# Where does the negative region end?

I've been running a Drude model of a doped semiconductor, with the carrier density fixed at $1.6\times10^{19}\ \mathrm{cm^{-3}}$ and only the mobility $\mu$ varied. I expected the reflectance minimum and the zero of $\epsilon_1$, the real part of the dielectric function, to mark the same plasma edge. So I plotted both.

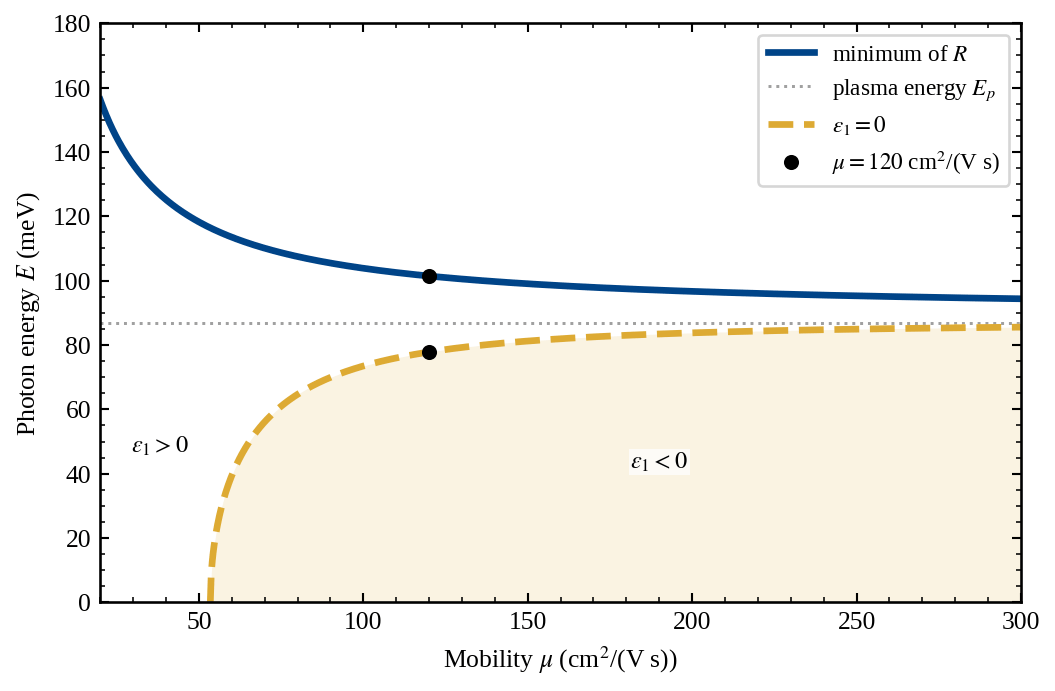

They part company. Going left, the blue curve climbs while the dashed one dives, hitting the axis just above $\mu = 50$. Further left, $\epsilon_1$ is positive at every photon energy, although the carriers are all still there.

My guess is scattering. Carriers make $\epsilon_1$ negative through their inertia, and frequent collisions spoil that response. In the model, the zero sits at

$$E_0^2 = E_p^2 - \Gamma^2,$$

where $E_p$ is the plasma energy and $\Gamma = \hbar/\tau$ is the scattering rate as an energy, proportional to $1/\mu$.

Test: the lower black dot is at about 78 meV, the dotted line at 87 meV. So

$$\Gamma \approx \sqrt{87^2 - 78^2} \approx 39\ \text{meV at } \mu = 120.$$

The zero should vanish when $\Gamma$ has grown to $E_p$, at

$$\mu \approx 120 \times 39/87 \approx 54\ \mathrm{cm^2/(V\,s)}.$$

That is where the dashed curve lands. One dot predicted the endpoint.

But why does the blue curve carry on past it? A reflectance dip doesn't need negative $\epsilon_1$. At low energy, the absorptive part $\epsilon_2$ is large enough to make the reflectance high by itself; the dip lies between that and the ordinary dielectric reflection at high energy.

A warning for reading spectra: without damping, the dip would be at 91 meV. The upper dot is near 101 meV. Density goes as energy squared, so using the undamped formula here would overestimate it by a factor $(101/91)^2 \approx 1.23$. Poor mobility would pass for extra carriers.

The calculation behind this took under 0.01 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
